# Heller's thawed Gaussian equations of motion

## Statement

A particle of mass $m$ moves on a line under $H=-(\hbar^2/2m)\,\partial_x^2+V(x)$, where $V$ is real, independent of time and three times continuously differentiable. Dots denote time derivatives and primes denote derivatives with respect to position. A thawed Gaussian is the wave function

$$\psi(x,t)=\exp\left\{\frac{i}{\hbar}\left[\alpha(x-q)^2+p(x-q)+\gamma\right]\right\},\tag{1}$$

with real $q(t)$ and $p(t)$, complex $\alpha(t)$ and $\gamma(t)$, and $\operatorname{Im}\alpha(0)>0$. Write $y=x-q$, $\alpha=a+ib$ and $\gamma=g+i\eta$, and let a subscript 0 mark initial values. The density $|\psi|^2$ is a Gaussian centred on $q$. Its variance $s=\sigma^2$ and its integral $N$, with a fixed unit of length understood in the normalisation, are

$$s=\frac{\hbar}{4b},\qquad N=\sqrt{2\pi s}\;e^{-2\eta/\hbar}.\tag{2}$$

The local harmonic approximation replaces $V$ by its Taylor polynomial about the moving centre,

$$V_2(x,t)=V(q)+V'(q)\,y+\tfrac12V''(q)\,y^2.\tag{3}$$

**Equations of motion.** The function (1) solves the Schrödinger equation with the potential $V_2$ if and only if

$$\dot q=\frac pm,\qquad \dot p=-V'(q),\tag{4}$$

$$\dot\alpha=-\frac{2\alpha^2}{m}-\frac12V''(q),\tag{5}$$

$$\dot\gamma=\frac{i\hbar\alpha}{m}+\frac{p^2}{2m}-V(q).\tag{6}$$

If $V$ is a polynomial of degree two or less, then $V_2=V$, and $\psi$ is an exact solution for $H$, whatever the sign of the curvature.

**Linear form.** Let the complex functions $Q$ and $P$ obey

$$\dot Q=\frac Pm,\qquad \dot P=-V''(q)\,Q,\qquad Q_0=1,\quad P_0=2\alpha_0.\tag{7}$$

On any time interval on which the classical trajectory (4) exists, $Q$ does not vanish, $N$ is constant, and

$$\alpha=\frac{P}{2Q},\qquad s=s_0|Q|^2,\qquad \gamma=\gamma_0+S+\frac{i\hbar}{2}\ln Q.\tag{8}$$

Here $S=\int_0^t[p^2/2m-V(q)]\,dt'$ is the classical action, and the logarithm is followed continuously from $\ln Q_0=0$.

## First derivation: matching powers in the Schrödinger equation

Since $\dot y=-\dot q$ at fixed $x$, the time derivative of (1) is

$$i\hbar\,\partial_t\psi=-\left[\dot\alpha y^2+(\dot p-2\alpha\dot q)\,y-p\dot q+\dot\gamma\right]\psi.$$

One spatial derivative gives $-i\hbar\,\partial_x\psi=(2\alpha y+p)\psi$. A second gives

$$-\frac{\hbar^2}{2m}\partial_x^2\psi=\left[\frac{(2\alpha y+p)^2}{2m}-\frac{i\hbar\alpha}{m}\right]\psi.$$

Insert both expressions and (3) into the Schrödinger equation and divide by $\psi$, which has no zeros. Each side becomes a polynomial of degree at most two in $y$. The two sides agree for all $y$ if and only if their coefficients agree:

$$y^2:\qquad -\dot\alpha=\frac{2\alpha^2}{m}+\frac12V''(q),$$

$$y^1:\qquad 2\alpha\dot q-\dot p=\frac{2\alpha p}{m}+V'(q),$$

$$y^0:\qquad p\dot q-\dot\gamma=\frac{p^2}{2m}-\frac{i\hbar\alpha}{m}+V(q).$$

The first condition is (5). The second can be rearranged as

$$2\alpha\left(\dot q-\frac pm\right)=\dot p+V'(q).$$

Its right side is real, so its imaginary part reads $2b(\dot q-p/m)=0$. With $b>0$ this gives $\dot q=p/m$, and the real part then gives $\dot p=-V'(q)$. These are (4). Putting $p\dot q=p^2/m$ into the third condition gives (6).

Conversely, (4)–(6) satisfy all three conditions, so they are sufficient as well as necessary.

## Second derivation: stationary action

Let $W(x,t)$ be a prescribed real potential and $H_W$ the Hamiltonian that contains it. The time-dependent variational principle requires $\int L\,dt$ to be stationary under variations that vanish at the end times, where

$$L=\operatorname{Re}\int\psi^*\,(i\hbar\,\partial_t-H_W)\,\psi\,dx.$$

By (2), $s$ and $N$ can replace $b$ and $\eta$, so the six real variables $q,p,a,s,g,N$ determine the Gaussian (1). In these variables

$$\psi=\sqrt{N\rho}\;e^{i\theta/\hbar},\qquad \rho=\frac{e^{-y^2/2s}}{\sqrt{2\pi s}},\qquad \theta=ay^2+py+g.$$

Angle brackets denote averages over $\rho$, so that $\langle y\rangle=0$ and $\langle y^2\rangle=s$.

**The Lagrangian.** The real part of $\psi^*i\hbar\,\partial_t\psi$ is $-N\rho\,\partial_t\theta$, which integrates to $N(p\dot q-s\dot a-\dot g)$. After an integration by parts, the kinetic energy per unit norm is

$$\frac{\langle|2\alpha y+p|^2\rangle}{2m}=\frac{p^2+4(a^2+b^2)s}{2m}.$$

With $b=\hbar/4s$ the Lagrangian is therefore

$$L=N\,(p\dot q-s\dot a-\dot g-E),\qquad E=\frac{p^2}{2m}+\frac{2a^2s}{m}+\frac{\hbar^2}{8ms}+\langle W\rangle.\tag{9}$$

The density obeys $\partial_q\rho=-\partial_x\rho$ and $\partial_s\rho=\frac12\partial_x^2\rho$. Integration by parts turns these relations into

$$\partial_q\langle W\rangle=\langle W'\rangle,\qquad \partial_s\langle W\rangle=\tfrac12\langle W''\rangle.$$

**The Euler–Lagrange equations.** Variation of $g$ gives $\dot N=0$, so $N$ drops out of the other five equations:

| Variable varied | Equation |
|---|---|
| $p$ | $\dot q=p/m$ |
| $q$ | $\dot p=-\langle W'\rangle$ |
| $a$ | $\dot s=4as/m$ |
| $s$ | $\dot a=-2a^2/m+\hbar^2/(8ms^2)-\frac12\langle W''\rangle$ |
| $N$ | $\dot g=p\dot q-s\dot a-E$ |

In terms of $b$, the third equation is $\dot b=-4ab/m$ and the fourth is $\dot a=-2(a^2-b^2)/m-\frac12\langle W''\rangle$. They are the imaginary and real parts of one equation for $\alpha$.

Substituting $\dot q$, $\dot a$ and $E$ into the fifth equation cancels the terms in $a^2$ and leaves

$$\dot g=\frac{p^2}{2m}-\frac{\hbar b}{m}-\langle W\rangle+\frac s2\langle W''\rangle.$$

Constant $N$ in (2) requires $\dot\eta=\hbar\dot s/4s=\hbar a/m$. Since $-\hbar b/m+i\hbar a/m=i\hbar\alpha/m$, the equations combine into

$$\begin{aligned}\dot q&=\frac pm,\qquad \dot p=-\langle W'\rangle,\qquad \dot\alpha=-\frac{2\alpha^2}{m}-\frac12\langle W''\rangle,\\ \dot\gamma&=\frac{i\hbar\alpha}{m}+\frac{p^2}{2m}-\langle W\rangle+\frac s2\langle W''\rangle.\end{aligned}\tag{10}$$

**The local harmonic potential.** Choose for $W$ the second-order Taylor polynomial of $V$ about a path $r(t)$ that is held fixed during the variation. Afterwards impose $r=q$. The averages become

$$\langle W\rangle=V(q)+\frac s2V''(q),\qquad \langle W'\rangle=V'(q),\qquad \langle W''\rangle=V''(q).$$

The terms in $sV''(q)$ cancel in $\dot\gamma$, and (10) reduces to (4)–(6).

## Proof of the linear form

By (7), the derivative of $Q^*P$ is $|P|^2/m-V''(q)|Q|^2$, which is real. Hence $\operatorname{Im}(Q^*P)$ keeps its initial value $2b_0>0$, and $Q$ cannot vanish. The quotient $P/2Q$ then obeys

$$\frac{d}{dt}\frac{P}{2Q}=-\frac12V''(q)-\frac2m\left(\frac{P}{2Q}\right)^2.$$

This is (5) with the initial value $\alpha_0$, so $\alpha=P/2Q$ by uniqueness. The imaginary part is $b=b_0/|Q|^2$, which stays positive and gives $s=s_0|Q|^2$.

Since $\alpha/m=\dot Q/2Q$, equation (6) integrates to the expression for $\gamma$ in (8). Its imaginary part gives $e^{-2\eta/\hbar}=e^{-2\eta_0/\hbar}/|Q|$, which cancels the factor $|Q|$ in $\sqrt s$ and keeps $N$ constant.

## What each route assumes

**Matching powers** assumes the form (1) and a potential of degree at most two in $y$. It uses the reality of $q$ and $p$, together with $b>0$, to split one complex condition into the two equations (4). It needs no averages and no variational principle, and it proves that $\psi$ solves the Schrödinger equation with $V_2$ at every point.

For the full potential it supplies the residual $(i\hbar\,\partial_t-H)\psi=-(V-V_2)\psi$. Suppose further that $H$ is self-adjoint with the Gaussians in its domain, that $|V'''|\le M$ everywhere and that $N=1$. Taylor's theorem gives $|V-V_2|\le M|y|^3/6$, and $\langle y^6\rangle=15\sigma^6$. Let $\Psi$ be the solution for $H$ that starts from the same Gaussian. Duhamel's formula and the unitarity of the evolution bound the error by the time integral of the residual's norm, divided by $\hbar$:

$$\|\Psi-\psi\|\le\frac{\sqrt{15}\,M}{6\hbar}\int_0^t\sigma^3\,dt'.$$

**Stationary action** assumes the variational principle within the Gaussian family, with norm and phase among the free variables. It needs $b>0$ and a potential for which the averages exist and the boundary terms vanish. Polynomial bounds on $W$, $W'$ and $W''$ suffice. It establishes stationarity within the family, and it yields (10) without requiring $W$ to be quadratic.

To reach (4)–(6), this route also assumes that the expansion point is not varied. Inserting $\langle W\rangle=V(q)+\frac s2V''(q)$ into (9) before varying $q$ would add the force $-\frac s2V'''(q)$.

The choice $W=V$ in (10) defines a second Gaussian dynamics, which differs from (4)–(6) in its energy balance. Both share $\dot q=p/m$ and $\dot s=4as/m$, so the energy $E$ of (9), evaluated with the full $V$, changes at the rate

$$\dot E=\frac pm\left(\dot p+\langle V'\rangle\right)+\frac{4as}{m}\left(\dot a+\frac{2a^2}{m}-\frac{\hbar^2}{8ms^2}+\frac12\langle V''\rangle\right).$$

Both brackets vanish under (10) with $W=V$. Under (4)–(6),

$$\dot E=\frac pm\left[\langle V'\rangle-V'(q)\right]+\frac{2as}{m}\left[\langle V''\rangle-V''(q)\right].$$

For quadratic $V$ this rate is zero and the two dynamics coincide.

## Example: the collinear H + H₂ saddle

Model an exchange collision A + BC → AB + C in a hydrogen process gas by three atoms of mass $m_{\rm H}$ on a line, with separations $r_1=r_{AB}$ and $r_2=r_{BC}$. Define $x=(r_2-r_1)/2$ and $u=(r_1+r_2)/2$. The kinetic energy in the centre-of-mass frame is

$$T=\frac{m_{\rm H}}{3}\left(\dot r_1^2+\dot r_1\dot r_2+\dot r_2^2\right)=m_{\rm H}\dot u^2+\frac{m_{\rm H}}{3}\dot x^2,$$

so the mass belonging to $x$ is $m=2m_{\rm H}/3$. Take the potential to be quadratic about a saddle at $x=0$, with $x$ the unstable direction. Interchanging A and C makes it even in $x$, so the motion in $u$ separates. With energy measured from the saddle, $V=-\frac12m\omega^2x^2$, and $x>0$ is the product side.

Choose $\alpha_0=im\omega/2$, that is, $\sigma_0^2=\hbar/2m\omega$. Equations (4) and (7) give

$$q=q_0\cosh\omega t+\frac{p_0}{m\omega}\sinh\omega t,\qquad Q=\cosh\omega t+i\sinh\omega t,$$

with $p=m\dot q$ and $P=m\dot Q$. On this barrier $d(pq)/dt=2[p^2/2m-V(q)]$, so (8) becomes

$$\alpha=\frac{m\omega}{2}\,\frac{\sinh2\omega t+i}{\cosh2\omega t},\qquad \sigma=\sigma_0\sqrt{\cosh2\omega t},$$

$$\gamma=\gamma_0+\frac{pq-p_0q_0}{2}-\frac\hbar2\arctan(\tanh\omega t)+\frac{i\hbar}{4}\ln\cosh2\omega t.$$

For $N=1$, integrating the density over $x>0$ gives the product-side probability $w$. At long times $\sigma\,e^{-\omega t}\to\sigma_0/\sqrt2$ and $q\,e^{-\omega t}\to(q_0+p_0/m\omega)/2$, so

$$w(t)=\frac12\operatorname{erfc}\left(-\frac{q}{\sqrt2\,\sigma}\right)\;\longrightarrow\;w_\infty=\frac12\operatorname{erfc}\left(-\frac{q_0+p_0/m\omega}{2\sigma_0}\right).$$

Take $m_{\rm H}$ = 1.008 amu and an assumed barrier parameter $\hbar\omega$ = 0.2 eV, which makes the following numbers those of the model. Then $1/\omega$ = 3.29 fs and $\sigma_0$ = 0.125 Å. Launch the packet from $q_0=-d$ with $p_0=fm\omega d$, where $d$ = 0.5 Å and $f$ = 0.8.

| $t$ (fs) | $q$ (Å) | $\sigma$ (Å) | $w$ |
|---|---|---|---|
| 0 | −0.500 | 0.125 | 3.04 × 10⁻⁵ |
| 2 | −0.337 | 0.169 | 0.0230 |
| 4 | −0.302 | 0.298 | 0.156 |
| 6 | −0.382 | 0.546 | 0.242 |

The classical energy of the centre lies below the saddle by $\frac12(1-f^2)m\omega^2d^2$ = 0.289 eV. The centre turns back when $\tanh\omega t=f$, at $t$ = 3.62 fs and at a distance $d\sqrt{1-f^2}$ = 0.300 Å from the saddle. The width grows at the same asymptotic exponential rate as the centre recedes, and a fraction $w_\infty$ = 0.285 of the probability ends on the product side.

The leading flank of the packet, $q+\sigma$, crosses the saddle shortly after the centre has turned back, and it keeps advancing into the product side. The figure shows $q$ and $q\pm\sigma$ against time for $\hbar\omega$ = 0.2 eV, $d$ = 0.5 Å and $f$ = 0.8. The centre never reaches $x=0$, so it is the spreading of the Gaussian that keeps $w$ rising after the turn.

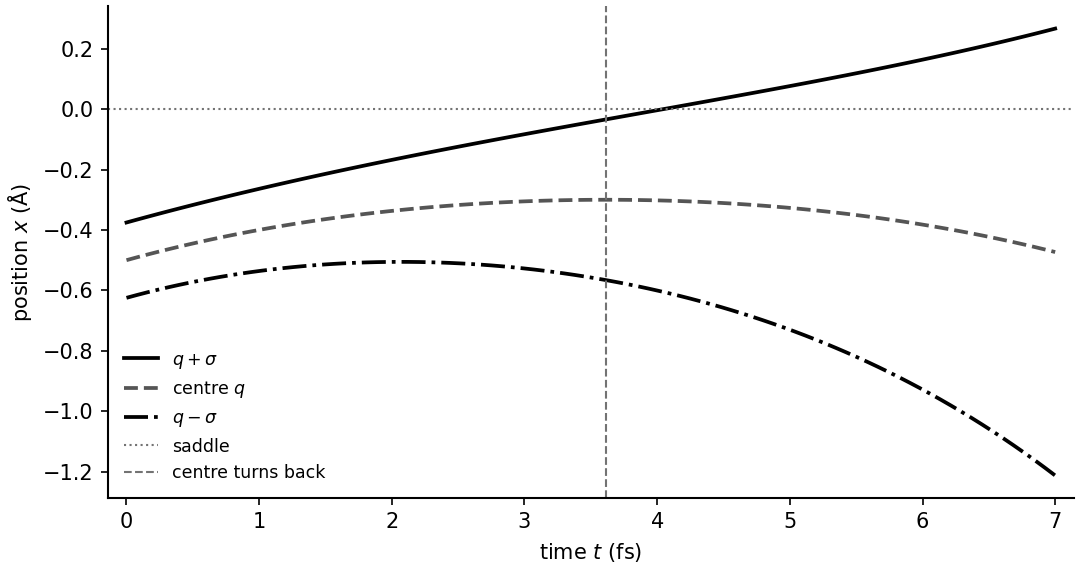

